The Gaussian tails behind linear-scaling quadrature: margin comments on the Stratmann–Scuseria–Frisch scheme

The Stratmann–Scuseria–Frisch scheme splits an integral over a molecule among its N atoms by weights built from a polynomial step. Close to a nucleus the weight is one. Screening of cells and of basis functions then brings the cost of the weights and of the matrix assembly from O(N³) towards O(N). This last step assumes that a Gaussian is zero beyond a cutoff radius r_c, at which it has fallen to a fraction ε of its peak. With the assumption dropped, the overlap matrix of a graphene flake regains a term of first order in ε. That term is carried by pairs of atoms about r_c apart, and its size per atom stays bounded as N grows.

▸ At “graphene flake”: the model.

The nuclei occupy sites of a planar honeycomb lattice with an assumed bond length b = 1.4 Å. The number of sites per area is n = 4/(3√3 b²) = 0.393 Å⁻². Each site A carries one normalised s Gaussian,

χ_A = K exp(−α r_A²),  K = (2α/π)^(3/4),

where r_A is the distance from the field point to nucleus A and the exponent is assumed to be α = 0.5 Å⁻². The condition χ_A = εK defines

r_c = √(ln(1/ε)/α),  X = √α r_c,  exp(−X²) = ε.  (1)

For the threshold ε = 1 × 10⁻⁶ this gives r_c = 5.26 Å and X = 3.72. All numbers below belong to this model.

▸ At “polynomial step”: the coefficients.

For two nuclei a distance R_AB apart, put μ_AB = (r_A − r_B)/R_AB, which lies between −1 and 1 by the triangle inequality. Choose a width a between 0 and 1, here assumed to be a = 0.64, and write y = μ/a. Require an odd function g with g′ proportional to (1 − y²)³ and g(1) = 1. The integral of (1 − y²)³ from 0 to 1 is 16/35, so

g(y) = (35y − 35y³ + 21y⁵ − 5y⁷)/16 for |y| ≤ 1,  (2)

continued by +1 for y ≥ 1 and −1 for y ≤ −1. The step s(μ) = [1 − g(μ/a)]/2 equals 1 for μ ≤ −a and 0 for μ ≥ a. The cell functions P_A and the weights w_A are

P_A = Π_(B≠A) s(μ_AB),  w_A = P_A/Σ_B P_B.

The denominator is positive, because every factor in the cell function of the nearest nucleus is at least 1/2. Hence Σ_A w_A = 1 at each point, and an integral of F is the sum of the integrals of w_A F. Each of these is done on a grid of M points about A, with M independent of N.

Without screening, each of the NM points needs N cell functions of N − 1 factors, and N(N + 1)/2 products of basis functions. Both counts total O(N³).

▸ At “the weight is one”.

The triangle inequality r_B ≥ R_AB − r_A gives μ_AB ≤ 2r_A/R_AB − 1. If R_nearest is the distance from A to its nearest neighbour, then μ_AB ≤ −a for every B provided that

r_A ≤ (1 − a) R_nearest/2.  (3)

All factors of P_A are then 1, and every other P_B contains the factor s(μ_BA) = 0, so w_A = 1. In the model this sphere has a radius of 0.252 Å. The basis functions have played no part in the argument.

▸ At “screening of cells”: the points outside that sphere.

Put κ = (1 + a)/(1 − a) = 4.56. If r_B ≥ κ r_A, the other triangle inequality, R_AB ≤ r_A + r_B, gives

μ_AB ≤ (r_A − r_B)/(r_A + r_B) ≤ (1 − κ)/(1 + κ) = −a.

Let r₁ be the distance from the grid point to the nearest nucleus. Any other nucleus at a distance of κr₁ or more has a vanishing cell function. In the surviving cell functions, any nucleus at a distance of κ²r₁ or more contributes a factor 1. Omitting both groups changes no weight. The lengths of the remaining lists depend on r₁, so a bound on the cost needs a bound on r₁.

▸ At “zero beyond a cutoff radius”: where the assumption enters.

Replace χ_A by the cut function χ̃_A, equal to χ_A for r_A < r_c and zero elsewhere. This replacement is used twice.

First, a point with r₁ ≥ r_c has a vanishing integrand and can be discarded. That supplies the bound on r₁. To count the lists, surround each nucleus by a disc of radius b/2. The discs do not overlap, so at most (1 + 2ℓ/b)² nuclei lie within a distance ℓ of any point. The number of step factors per point is therefore at most

(1 + 2κr_c/b)² (1 + 2κ²r_c/b)².  (4)

The two radii are κr_c = 23.9 Å and κ²r_c = 109 Å. For the outermost points the two tests start to shorten the lists once the flake extends beyond these distances, which is the meaning of “towards O(N)”.

Second, the number m of cut functions that are nonzero at a point is at most (1 + 2r_c/b)², and the assembly needs m(m + 1)/2 products there. For points in the plane, farther than r_c from the edge, the mean is m = πn r_c² = 34.1.

Sorting the nuclei once into bins of fixed size lets the lists be found with bounded work per point. With NM points, both costs are O(N).

▸ Dropping the assumption.

Take the grid sums as converged, so that they equal the integrals they represent. Since the weights add to one, the width a then cancels from every matrix element, and the remaining error is that of the cutoff. Write χ_A = χ̃_A + t_A, where t_A is the tail. Then

χ_A χ_B − χ̃_A χ̃_B = t_A χ_B + χ_A t_B − t_A t_B.  (5)

Throughout, Δ means the full quantity minus the cut one. For two nuclei a distance d apart put D = √α d. Their overlap is S = exp(−D²/2), and integration of (5) gives

ΔS = 2T(D) − U(D),  T = ∫ t_A χ_B d³r,  U = ∫ t_A t_B d³r.  (6)

The two terms linear in the tails are equal by the reflection that exchanges A and B. Their sum 2T is the first correction. The Cauchy–Schwarz inequality bounds the remainder by 0 ≤ U ≤ ∫ t_A² d³r = T(0).

▸ The tail integral in closed form.

Use spherical coordinates about A, with x = √α r_A. The integral of exp(−α r_B²) over directions is

(π/(xD)) [exp(−(x − D)²) − exp(−(x + D)²)].

The tail occupies x ≥ X, so

T = (2/π)^(3/2) (π/D) ∫ x exp(−x²) [exp(−(x − D)²) − exp(−(x + D)²)] dx,

with x running from X to infinity. Complete the squares by x² + (x ∓ D)² = 2(x ∓ D/2)² + D²/2, and define u₋ = √2 (X − D/2) and u₊ = √2 (X + D/2). The result is

T(D) = exp(−D²/2) { [exp(−u₋²) − exp(−u₊²)]/(√(2π) D) + [erfc u₋ + erfc u₊]/2 }.  (7)

The limit D → 0 gives

T(0) = erfc(X√2) + 2√(2/π) X ε² = 6.04 × 10⁻¹².  (8)

A single function thus loses a part of its norm of order Xε², and U is at most of this order for every pair.

▸ Which pairs carry the correction.

For d ≥ 2r_c the two cutoff spheres do not overlap and the whole matrix element is lost. That element is at most exp(−2X²) = ε². Neither the diagonal elements nor the discarded pairs therefore contain a term of first order in ε.

For the distances in between, take X large and D − X of order one. The terms with u₊ in (7) are smaller than those with u₋ by a factor of order exp(−4XD), and erfc u₋ ≈ exp(−u₋²)/(√π u₋). Since D²/2 + u₋² = X² + (D − X)²,

T(D) ≈ (ε/√(2π)) exp(−(D − X)²) [1/D + 1/(2X − D)].  (9)

This is a ring of radius r_c, with a width of order 1/√α and a height ε√(2/π)/X. At d = r_c nucleus B sits on the cutoff sphere of A, so the tail of A, of size εK, multiplies the peak of B. Equations (7) and (8) give:

d = 0:  S = 1,  T/ε = 6.04 × 10⁻⁶
d = r_c/2:  S = 0.178,  T/ε = 0.00898
d = r_c:  S = 0.00100,  T/ε = 0.208
d = 3r_c/2:  S = 1.78 × 10⁻⁷,  T/ε = 0.00787
d = 2r_c:  S = 1.00 × 10⁻¹²,  T/ε = 5.54 × 10⁻⁷

The height from (9) is 0.215 ε. The first-order error lies in matrix elements that the screening keeps.

The plot below shows T/ε against the distance d, from the closed form (7) and from the approximation (9), at α = 0.5 Å⁻² and ε = 1 × 10⁻⁶. Both curves peak at about r_c = 5.26 Å and fall almost to zero towards d = 0 and d = 2r_c. The approximation follows the shape of the ring and lies 3 per cent above the closed form at d = r_c.

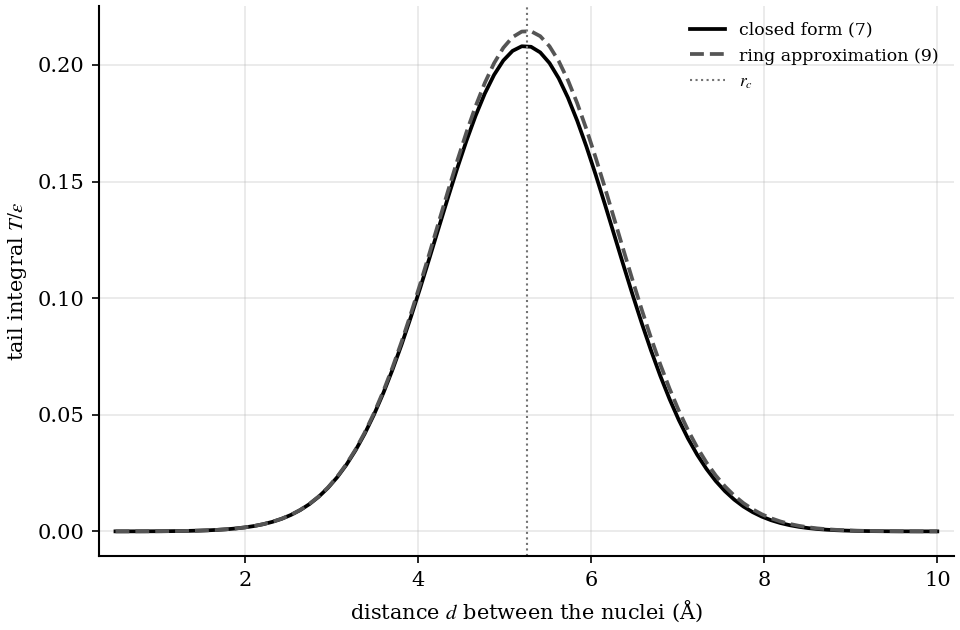

▸ Adding up the ring.

To sum over all partners B of an atom, first smear the sites into an infinite uniform sheet of density n. Let ψ = Σ χ_A and τ = Σ t_A, and put ζ = √α z for the height z above the sheet. The sites at distances between r and r + dr from the field point fill an area 2πr dr. For ψ the integral over r starts at |z|, and for τ at the larger of |z| and r_c. Hence

ψ = ψ₀ exp(−ζ²),  τ = ψ₀ min(ε, exp(−ζ²)),  ψ₀ = πnK/α.  (10)

Within the slab |z| < r_c the tails add up to a flat pedestal of height εψ₀. The sums over B become integrals over z:

Σ_B S = (1/n) ∫ ψ² dz = 2πn/α,
Σ_B 2T = (2/n) ∫ ψτ dz = (2πn/α) [2√2 ε erf X + 2 erfc(X√2)],
Σ_B U = (1/n) ∫ τ² dz = (2πn/α) T(0).

Call the second sum W. The fraction η of the norm of ψ that the cutoff removes, and W itself, are to leading order

η = (Σ_B ΔS)/(Σ_B S) = 2√2 ε + O(Xε²),  W ≈ 4√2 πnε/α.  (11)

The cutoff radius has cancelled from the coefficient of ε, because the circumference of the ring grows as X while its height falls as 1/X. In the model η = 2.83 × 10⁻⁶, and the sum of the U terms is a fraction 2.1 × 10⁻⁶ of W.

The smearing can be undone by summing (7) and (8) over the honeycomb lattice. With integers i and j, the squared distances are 3b²(i² + ij + j²) on the atom’s own sublattice and 3b²(i² + ij + j² + i + j) + b² on the other. The lattice sum of 2T is W_lat = 13.93 ε. The smeared sheet gives W = 13.96 ε, and the two agree within one per cent.

▸ From overlaps to a potential matrix.

Let v be a fixed real potential with |v| ≤ v_max, and V_AB = ∫ χ_A v χ_B d³r. The left side of (5) is nowhere negative, so |ΔV_AB| ≤ v_max ΔS_AB ≤ 2v_max T. A row of a flake’s matrix contains a subset of the positive terms of W_lat. By Gershgorin’s theorem the spectral norm of the symmetric matrix ΔV obeys

‖ΔV‖ ≤ v_max W_lat  (12)

for every size and shape of flake. With an assumed v_max = 10 eV the bound is 0.139 meV.

Suppose that V is the sole cut term of a Hamiltonian matrix H, and that the levels E follow from Hc = ESc with the uncut overlap matrix S. The min–max principle then limits the shift of each level to v_max W_lat/λ_min, where λ_min is the smallest eigenvalue of S.

The division by an overlap eigenvalue matters. On the infinite lattice, give the Gaussians opposite signs on the two sublattices. The norm per atom is then the difference of the two sublattice sums of S, which is 0.00288. Its first correction is the same difference for 2T, which is −0.101 ε. The relative correction is −35.0 ε, larger in magnitude than the 2√2 ε of the in-phase sum ψ.

▸ The edge of the flake.

An atom near the edge has an incomplete ring. Smear the flake into a disc of radius R_f, with N = πnR_f². Averaged over the position of one atom, the fraction of partners at distance d that lie in the flake is the overlap area of two such discs displaced by d, divided by the area of one:

f(q) = (2/π) [arccos q − q√(1 − q²)],  q = d/(2R_f),

with f = 0 for q > 1. The mean row sum of the first correction is

W_N = (4πn/α) ∫ D T(D) f(q) dD,  (13)

taken over D ≥ 0. For small q, f ≈ 1 − 4q/π, and (9) concentrates the integrand at d ≈ r_c. For large X and R_f ≫ r_c this gives

W_N ≈ W [1 − 2r_c/(πR_f)].  (14)

The edge reduces the correction per atom by a fraction proportional to 1/√N. In the model:

N = 100:  R_f = 9.00 Å,  W_N/ε = 8.68 from (13) and 8.77 from (14)
N = 1000:  R_f = 28.5 Å,  W_N/ε = 12.3 from (13) and 12.3 from (14)
N = 10000:  R_f = 90.0 Å,  W_N/ε = 13.4 from (13) and 13.4 from (14)

▸ The correction as an energy.

Give the smeared sheet a model density proportional to ψ², with an assumed number ν = 1 of electrons per atom. With φ = exp(−ζ²), the density is ρ = ρ₀φ², where ρ₀ = νn√(2α/π) = 0.222 Å⁻³. Take the local exchange energy of an unpolarised density, −C ∫ ρ^(4/3) d³r, where C = (3/4)(3/π)^(1/3) E_h a₀, E_h is the hartree and a₀ the Bohr radius. Per atom it is

e_x = −(C/n) ρ₀^(4/3) √(3π/(8α)) = −(√3/2) νCρ₀^(1/3) = −5.57 eV.

Keep the coefficients of the basis functions fixed. By (10) the cut density is ρ₀(φ − ε)² inside the slab and zero outside. Inside, Taylor’s theorem gives

φ^(8/3) − (φ − ε)^(8/3) = (8/3) ε φ^(5/3) + remainder,

where the remainder is at most (20/9) ε² φ^(2/3) in magnitude and so integrates to O(ε²). The region outside the slab contributes O(ε^(8/3)). The integrals of φ^(5/3) and φ^(8/3) over all ζ have the ratio √(8/5), so

Δe_x = γ ε e_x + O(ε²),  γ = (8/3)√(8/5) = 3.37.  (15)

Restoring the tails lowers the exchange energy of the model by 0.0188 meV per atom and returns νη = 2.83 × 10⁻⁶ electrons per atom to the integrated density.

▸ Back at “O(N)”: what is held fixed.

At fixed ε, the cost is O(N), the matrix error obeys (12) and the energy error per atom is (15). For a flake with R_f ≫ r_c, taking the sheet value for every atom, the total exchange error is Nγε|e_x| and grows with N. Holding it at a tolerance δ requires

ε = δ/(Nγ|e_x|),  r_c² = ln(Nγ|e_x|/δ)/α.

The count (4) and the number of basis-function products per point both grow as r_c⁴ for large r_c. At fixed M and fixed total error, the bounds on both costs therefore become O(N ln²N).

For N = 10000 and δ = 1 meV the model needs ε = 5.3 × 10⁻⁹. The cutoff radius rises from 5.26 Å to 6.17 Å, and the leading count m²/2 of products per point in the plane rises by a factor of 1.90.